\section*{Model and conventions}

I take one proton, of mass $m=m_p$, trapped at one site of a model gate oxide, and I follow its displacement $X$ along one axis. The host is rigid and the site is the harmonic well $\frac12m\omega^2X^2$, with an assumed quantum $\hbar\omega=200$ meV, so every number below belongs to this model. I measure energies in $\hbar\omega$ and lengths in $\ell=\sqrt{\hbar/(m\omega)}=0.144$ \AA, with $x=X/\ell$. Imaginary time has the dimension of an inverse energy, so a physical step $\Delta t$ becomes the dimensionless step $\tau=\hbar\omega\,\Delta t$. The Hamiltonian and the trial site orbital are
\begin{equation}
H=-\frac12\frac{d^2}{dx^2}+V,\qquad V=\frac{x^2}{2},\qquad \Psi_T=e^{-\alpha x^2/2},\quad\alpha>0.
\end{equation}
With primes for derivatives in $x$, the drift velocity and the local kinetic energy are
\begin{equation}
v=\frac{\Psi_T'}{\Psi_T}=-\alpha x,\qquad T_L=-\frac{\Psi_T''}{2\Psi_T}=-\frac{v'+v^2}{2}=\frac{\alpha-\alpha^2x^2}{2},
\end{equation}
and the local energy is $E_L=T_L+V=\alpha/2+bx^2$ with $b=(1-\alpha^2)/2$. At $\alpha=1$ the local energy is the constant $1/2$, so the nodeless $\Psi_T$ is the ground state; I call this case the exact trial function.

Diffusion Monte Carlo evolves $f=\Psi_T\Phi$, where $\partial_t\Phi=-(H-E_T)\Phi$ and $E_T$ is a reference energy. Substitution gives
\begin{equation}\label{eq:f}
\partial_tf=\tfrac12f''-(vf)'-(E_L-E_T)f.
\end{equation}
Without the last term, the normalised density $\rho_0\propto\Psi_T^2$ is stationary, because $\rho_0'=2v\rho_0$ makes the flux $v\rho_0-\rho_0'/2$ vanish. Its variance, $\sigma_T^2=1/(2\alpha)$, is the value against which I measure the bias.

The Euler step freezes the drift at the starting point:
\begin{equation}\label{eq:step}
x_{n+1}=x_n+\tau v(x_n)+\sqrt\tau\,\eta_n.
\end{equation}
The $\eta_n$ are independent normal variables of zero mean and unit variance, and averages refer to an infinite ensemble of walkers. I begin with no accept--reject test and without the weights that represent the last term of \eqref{eq:f}. At $\alpha=1$ all walkers have the same weight, which cancels from normalised averages, so dropping the weights then changes no average.

\section*{The chain in closed form}

With $r=1-\alpha\tau$ the step reads $x_{n+1}=rx_n+\sqrt\tau\,\eta_n$, and $n$ steps give
\begin{equation}\label{eq:path}
x_n=r^nx_0+\sqrt\tau\sum_{k=0}^{n-1}r^k\eta_{n-1-k}.
\end{equation}
The sum is a Gaussian variable independent of $x_0$. For a starting ensemble of finite variance $s_0$, the variance therefore obeys
\begin{equation}\label{eq:rec}
s_{n+1}=r^2s_n+\tau,\qquad s_n=r^{2n}s_0+\tau\sum_{k=0}^{n-1}r^{2k}.
\end{equation}
I define $a=\alpha(1-\alpha\tau/2)$, so that $1-r^2=2a\tau$. The condition $|r|<1$ is the same as $0<\tau<2/\alpha$. In this range the first term of \eqref{eq:path} dies out and the geometric series converges, so from any start the chain tends to
\begin{equation}\label{eq:var}
\rho_\tau(x)=\sqrt{\frac a\pi}\,e^{-ax^2},\qquad \sigma^2(\tau)=\frac{\tau}{1-r^2}=\frac{1}{2\alpha}\,\frac{1}{1-\alpha\tau/2}.
\end{equation}
The walk thus samples the square of a wider orbital, with exponent $a$ in place of $\alpha$. The excess variance is
\begin{equation}\label{eq:bias}
\sigma^2-\sigma_T^2=\frac{\tau}{4-2\alpha\tau}=\frac\tau4+\frac{\alpha\tau^2}{8}+O(\tau^3).
\end{equation}
Its linear coefficient does not contain $\alpha$, so no choice of exponent removes it, the exact trial function included.

The mean position is multiplied by $r$ at each step. For $\tau<1/\alpha$ it decays without changing sign. At $\tau=1/\alpha$ the drift carries every walker to the centre, and the new position is pure noise of variance $2\sigma_T^2$. For $1/\alpha<\tau<2/\alpha$ the drift overshoots the centre, and the mean alternates in sign as it decays. At $\tau=2/\alpha$ the drift is a reflection, $r=-1$, and $s_n=s_0+n\tau$. For $\tau>2/\alpha$ the sum in \eqref{eq:rec} gives geometric growth,
\begin{equation}\label{eq:grow}
s_n=r^{2n}\Bigl(s_0+\frac{\tau}{r^2-1}\Bigr)-\frac{\tau}{r^2-1}.
\end{equation}
For every $\tau\ge2/\alpha$ the noise term of \eqref{eq:path} has variance at least $n\tau$. The probability of any bounded interval then tends to zero, and no stationary density exists.

\section*{Why the bias is of first order}

I compare \eqref{eq:step} with the solution of \eqref{eq:f}, without its last term, over the same interval. That solution is the Ornstein--Uhlenbeck step
\begin{equation}
x_{n+1}=e^{-\alpha\tau}x_n+\sqrt{\frac{1-e^{-2\alpha\tau}}{2\alpha}}\;\eta_n,
\end{equation}
which maps the variance $\sigma_T^2$ to itself for any $\tau$. Starting from that variance, the Euler drift contracts too much, by $(r^2-e^{-2\alpha\tau})\sigma_T^2=-\alpha\tau^2/2+O(\tau^3)$. The Euler noise adds too much, by $\tau-(1-e^{-2\alpha\tau})/(2\alpha)=\alpha\tau^2+O(\tau^3)$. The higher orders cancel in the sum of the two errors, which is
\begin{equation}\label{eq:one}
r^2\sigma_T^2+\tau-\sigma_T^2=\frac{\alpha\tau^2}{2}.
\end{equation}
By \eqref{eq:rec}, each step also removes the fraction $1-r^2=2a\tau$ of any excess variance already present. Gain and loss balance at an excess of $(\alpha\tau^2/2)/(2a\tau)$, which is \eqref{eq:bias}. An error of order $\tau^2$ per step thus accumulates over a number of steps of order $1/(\alpha\tau)$ and leaves a bias of order $\tau$.

\section*{Energies in the unweighted chain}

I write $\langle\cdot\rangle_\tau$ for an average over $\rho_\tau$. The potential and the local kinetic energy are quadratic in $x$, so \eqref{eq:var} fixes their averages:
\begin{equation}\label{eq:parts}
\langle V\rangle_\tau=\frac{\sigma^2}{2},\qquad \langle T_L\rangle_\tau=\frac{\alpha-\alpha^2\sigma^2}{2}=\frac\alpha4\,\frac{1-\alpha\tau}{1-\alpha\tau/2}.
\end{equation}
At $\alpha=1$ they are $1/4+\tau/8$ and $1/4-\tau/8$ to first order, and their sum is $1/2$ at every stable step. With the exact trial function the energy is therefore unbiased, while the density and both parts of the energy carry a linear bias. An energy that does not move with $\tau$ is thus no proof that the sampled density is right: for $1/\alpha<\tau<2/\alpha$ the sampled kinetic energy is even negative.

For general $\alpha$ the sampled energy is $\langle E_L\rangle_\tau=\alpha/2+b\sigma^2$. At fixed $\tau<2$ its slope at the exact trial function is
\begin{equation}
\frac{\partial\langle E_L\rangle_\tau}{\partial\alpha}\bigg|_{\alpha=1}=\frac12-\sigma^2=-\frac{\tau}{4-2\tau}<0.
\end{equation}
An orbital slightly narrower than the ground state therefore gives a sampled energy below $1/2$, so the average over $\rho_\tau$ does not obey the variational bound.

\section*{Comparison with the general statement}

I now let $\Psi_T$ be any smooth, positive, square-integrable function on the line, with $v$ and $T_L$ defined from it as before. I assume that the chain \eqref{eq:step} has a stationary density with an expansion $\rho_\tau=\rho_0+\tau\rho_1+O(\tau^2)$ that can be integrated term by term. I also assume that $\rho_0$, $\rho_1$ and their products with $v$ and its derivatives decay at infinity, together with their own derivatives, and that the averages below exist.

One step displaces a walker at $x$ by $\delta=\tau v+\sqrt\tau\,\eta$. Up to terms of order $\tau^3$, the first four moments of $\delta$ are $\tau v$, $\tau+\tau^2v^2$, $3\tau^2v$ and $3\tau^2$, and the higher ones vanish. For a smooth function $\phi$ of compact support, Taylor's theorem gives the noise average
\begin{equation}
\overline{\phi(x+\delta)}=\phi+\tau\bigl(v\phi'+\tfrac12\phi''\bigr)+\tau^2\bigl(\tfrac12v^2\phi''+\tfrac12v\phi'''+\tfrac18\phi''''\bigr)+O(\tau^3).
\end{equation}
Stationarity means that this expression and $\phi$ have the same average over $\rho_\tau$. After integration by parts, the order $\tau$ is satisfied by $\rho_0$, and the order $\tau^2$ requires
\begin{equation}
\tfrac12\rho_1''-(v\rho_1)'+\tfrac12(v^2\rho_0)''-\tfrac12(v\rho_0)'''+\tfrac18\rho_0''''=0.
\end{equation}
With $v\rho_0=\rho_0'/2$ and $\rho_0''=(2v'+4v^2)\rho_0$, the last three terms combine into $-\frac14(v'\rho_0)''$. With $\rho_1=g\rho_0$, the first two become $\frac12(\rho_0g')'$. I integrate once, and the decay at infinity sets the constant to zero:
\begin{equation}
\rho_0g'=\tfrac12(v'\rho_0)'=\tfrac12(v''+2vv')\rho_0=-T_L'\rho_0.
\end{equation}
Normalisation demands $\langle g\rangle_0=0$, which fixes the second constant. For the density and for an observable $O(x)$ I obtain
\begin{align}
\rho_\tau&=\rho_0\bigl[1-\tau\bigl(T_L-\langle T_L\rangle_0\bigr)\bigr]+O(\tau^2),\label{eq:gen}\\
\langle O\rangle_\tau&=\langle O\rangle_0-\tau\,\mathrm{Cov}_0(O,T_L)+O(\tau^2),\label{eq:cov}
\end{align}
where the covariance is taken in $\rho_0$. If $\Psi_T$ is the ground state of a potential $V$ with energy $E_0$, then $T_L=E_0-V$. The linear bias of $\langle V\rangle$ is then $\tau\,\mathrm{Var}_0(V)$, which is positive for any non-constant potential that meets the premises. The linear bias of $\langle E_L\rangle$ vanishes, since a constant has no covariance with $T_L$.

In the harmonic model $\langle T_L\rangle_0=\alpha/4$, so \eqref{eq:gen} predicts $g=\alpha^2x^2/2-\alpha/4$. Differentiating the logarithm of the density \eqref{eq:var} at $\tau=0$ gives the same function. The Gaussian identity $\mathrm{Var}_0(x^2)=2\sigma_T^4$ gives $-\mathrm{Cov}_0(x^2,T_L)=\alpha^2\sigma_T^4=1/4$, the slope in \eqref{eq:bias}. At $\alpha=1$ it also gives $\mathrm{Var}_0(V)=1/8$, the slope found from \eqref{eq:parts}.

The closed form also proves the assumed expansion for this model and supplies its remainder. With $z=\alpha\tau/2$, the variance is the geometric series $\sigma_T^2(1+z+z^2+\dots)$, whose radius of convergence coincides with the stability limit. The first-order formula \eqref{eq:cov} accounts for the fraction $1-z$ of the whole bias in the variance. A straight line through the variances at $\tau$ and $2\tau$, with $z<1/2$, has the intercept
\begin{equation}\label{eq:ext}
2\sigma^2(\tau)-\sigma^2(2\tau)=\sigma_T^2\Bigl[1-\frac{2z^2}{(1-z)(1-2z)}\Bigr],
\end{equation}
which lies below the target. The inverse variance $1/\sigma^2=2\alpha-\alpha^2\tau$ is linear in $\tau$, so extrapolating it from any two stable steps leaves no residue in this model.

\section*{Restoring the weights}

I keep $0<\alpha\tau<1$, still accept every move, and give a move from $x$ to $y$ the symmetric weight
\begin{equation}
w=\exp\Bigl\{-\tau\Bigl[\frac{E_L(x)+E_L(y)}{2}-E_T\Bigr]\Bigr\}.
\end{equation}
A Gaussian $f\propto e^{-\kappa x^2/2}$ stays Gaussian under the three parts of this step. The first half of the weight changes the inverse variance $\kappa$ to $u=\kappa+\tau b$. The move changes $u$ to $u/(r^2+\tau u)$, by \eqref{eq:rec}, and the second half of the weight adds $\tau b$ again. A stationary shape therefore satisfies
\begin{equation}
\kappa=\frac{u}{r^2+\tau u}+\tau b,\qquad\text{or}\qquad \kappa^2-2a\kappa-b(1+r^2)-\tau^2b^2=0.
\end{equation}
Using $1+r^2=2-2a\tau$ and $a-\tau b=\alpha-\tau/2$, I complete the square and take the root
\begin{equation}\label{eq:kappa}
\kappa=a+S,\qquad S=\sqrt{1-\alpha\tau+\tau^2/4}.
\end{equation}
At this root $r^2+\tau u=(S+\tau/2)^2$, which exceeds $r$ because $S^2>r$. Since $0<r<1$, it follows that $u>0$, so the intermediate Gaussians are normalisable. The derivative of the map at the root is $r^2/(S+\tau/2)^4<1$, so the root is attracting. As $\tau\to0$ it tends to $1+\alpha$, the inverse variance of $\Psi_T$ times the ground state, and at $\alpha=1$ it equals $2-\tau$, in agreement with \eqref{eq:var}. Expansion gives
\begin{equation}
\frac1\kappa=\frac{1}{1+\alpha}\Bigl[1+\frac{\alpha\tau}{2}+O(\tau^2)\Bigr],
\end{equation}
so the weights leave the relative linear bias of the variance at $\alpha\tau/2$.

The mixed energy $E_m$ is the average of $E_L$ over $f$. The growth energy $E_g$ is the value of $E_T$ that keeps the total weight constant. At the fixed point the two Gaussian half-weights multiply the total weight by $\sqrt{\kappa/u}$ and $\sqrt{(\kappa-\tau b)/\kappa}$, whose product is $1/(S+\tau/2)$. The constant part of $w$ contributes $e^{-\tau(\alpha/2-E_T)}$, and hence
\begin{equation}\label{eq:en}
E_m=\frac\alpha2+\frac b\kappa,\qquad E_g=\frac\alpha2+\frac1\tau\ln\Bigl(S+\frac\tau2\Bigr).
\end{equation}
Both have the expansion
\begin{equation}\label{eq:lin}
E=\frac12+\frac{\alpha(1-\alpha)}{4}\,\tau+O(\tau^2).
\end{equation}
The linear energy bias is positive for a trial orbital that is too wide, negative for one that is too narrow, and zero at $\alpha=1$, where the bias of the variance survives.

\section*{Adding the accept--reject test}

I return to the unweighted chain, whose transition density is $G(y|x)=(2\pi\tau)^{-1/2}e^{-(y-rx)^2/(2\tau)}$. The Metropolis--Hastings rule accepts a move with probability $\min(1,Q)$, where
\begin{equation}
Q=\frac{\rho_0(y)\,G(x|y)}{\rho_0(x)\,G(y|x)}=\exp\Bigl[-\frac{\alpha^2\tau}{2}\,(y^2-x^2)\Bigr].
\end{equation}
Every move towards smaller $|x|$ is accepted, and the rejections fall on outward moves. The accepted flux from $x$ to $y$ is the smaller of $\rho_0(x)G(y|x)$ and $\rho_0(y)G(x|y)$. It is symmetric in $x$ and $y$, so detailed balance holds and $\rho_0$ is stationary for every $\tau>0$.

By the same symmetry, the mean acceptance $\bar A$ is twice the probability that a proposal drawn from $\rho_0(x)G(y|x)$ has $y^2<x^2$. This is the event that the centred Gaussian variables $y-x$ and $y+x$ have opposite signs. Their covariance is $\alpha\tau^2/2$ by \eqref{eq:one}, and the determinant of their covariance matrix is $4\sigma_T^2\tau=2\tau/\alpha$. Sheppard's formula for a centred Gaussian pair with correlation coefficient $c$ gives the probability of opposite signs as $1/2-(\arcsin c)/\pi$. The tangent of $\arcsin c$ is the covariance divided by the square root of the determinant, so
\begin{equation}\label{eq:acc}
\bar A=1-\frac2\pi\arctan\Bigl[\Bigl(\frac{\alpha\tau}{2}\Bigr)^{3/2}\Bigr].
\end{equation}
Rejecting a fraction of order $\tau^{3/2}$ of the moves thus removes a bias of order $\tau$ from the density.

The variance ratio $\sigma^2/\sigma_T^2$ of the unweighted chain is plotted against $\tau$ for the exact trial function, $\alpha=1$. Without the test, the closed form \eqref{eq:var} follows the first-order line $1+\tau/2$ only at small steps: it has already reached 2 at $\tau=1$, where the drift begins to overshoot the centre, and it diverges at the stability limit $\tau=2$, beyond the plotted range. With the test the ratio is 1 for every step size.

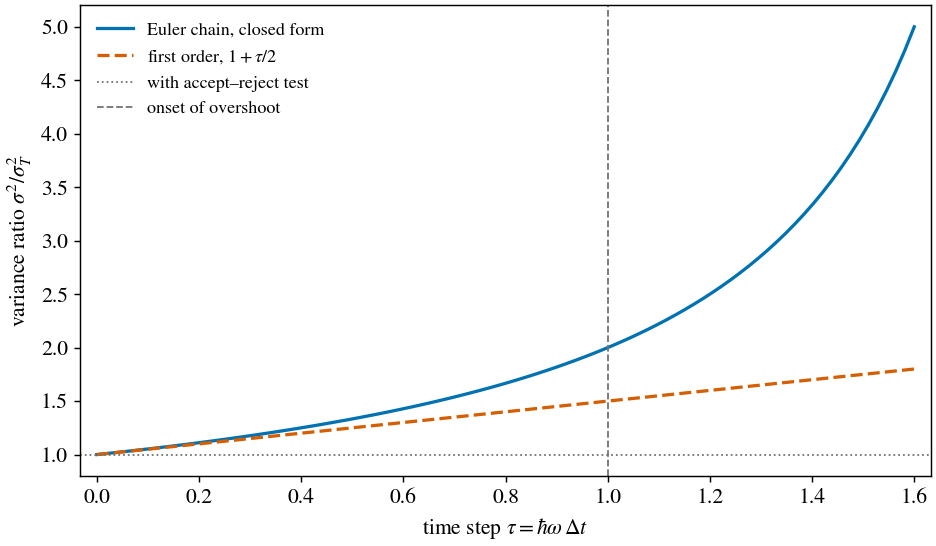

\section*{Numbers for the proton site}

I first take $\alpha=1$ and quote physical steps in inverse hartrees, $E_h^{-1}$. The ground state has a root-mean-square displacement of 0.102 \AA, and its potential and kinetic energies are each 50 meV. In physical units the linear excess of $\langle X^2\rangle$ is $\ell^2\tau/4=\hbar^2\Delta t/(4m)$, independent of the stiffness of the well. The walk is stable for $\Delta t<2/(\hbar\omega)=272\,E_h^{-1}$. The table evaluates \eqref{eq:var} and \eqref{eq:parts}, with energies in meV, beside the first-order variance ratio $1+\tau/2$ from \eqref{eq:cov}. Its last column is the acceptance \eqref{eq:acc} that the same step has when the test is added.
\begin{equation*}
\begin{array}{cccccccc}
\tau&\Delta t\,E_h&\sigma^2/\sigma_T^2&1+\tau/2&\ell\sigma/\text{\AA}&\langle V\rangle_\tau&\langle T_L\rangle_\tau&\bar A\\ \hline
0.1&13.6&1.053&1.050&0.105&52.6&47.4&0.993\\
0.5&68.0&1.333&1.250&0.118&66.7&33.3&0.921\\
1.5&204&4.000&1.750&0.204&200.0&-100.0&0.633
\end{array}
\end{equation*}
In each row the two energies add up to the ground-state value of 100 meV.

By \eqref{eq:var}, a relative excess variance of at most $\epsilon$ requires $\alpha\tau\le2\epsilon/(1+\epsilon)$. For $\epsilon=0.01$ this means $\Delta t\le2.69\,E_h^{-1}$. At $\tau=0.1$ the variance is too large by 5.26\%, and the extrapolation \eqref{eq:ext} from this step and its double leaves it too small by 0.585\%. Beyond the stability limit, at $\tau=2.2$, \eqref{eq:grow} takes an ensemble started in the ground state to a root-mean-square displacement of 12.9 \AA\ in 20 steps.

For the weighted chain I take one orbital that is too wide and one that is too narrow. The entries are the shifts from the ground-state energy, in meV, given by \eqref{eq:en} and by the linear term of \eqref{eq:lin}.
\begin{equation*}
\begin{array}{ccccc}
\alpha&\tau&\text{mixed}&\text{growth}&\text{linear}\\ \hline
0.8&0.1&0.828&0.828&0.800\\
0.8&0.5&4.76&4.79&4\\
1.25&0.1&-1.68&-1.68&-1.56
\end{array}
\end{equation*}
Both energies of the narrow orbital lie below the ground-state energy, so at finite $\tau$ neither estimator of the weighted chain is an upper bound.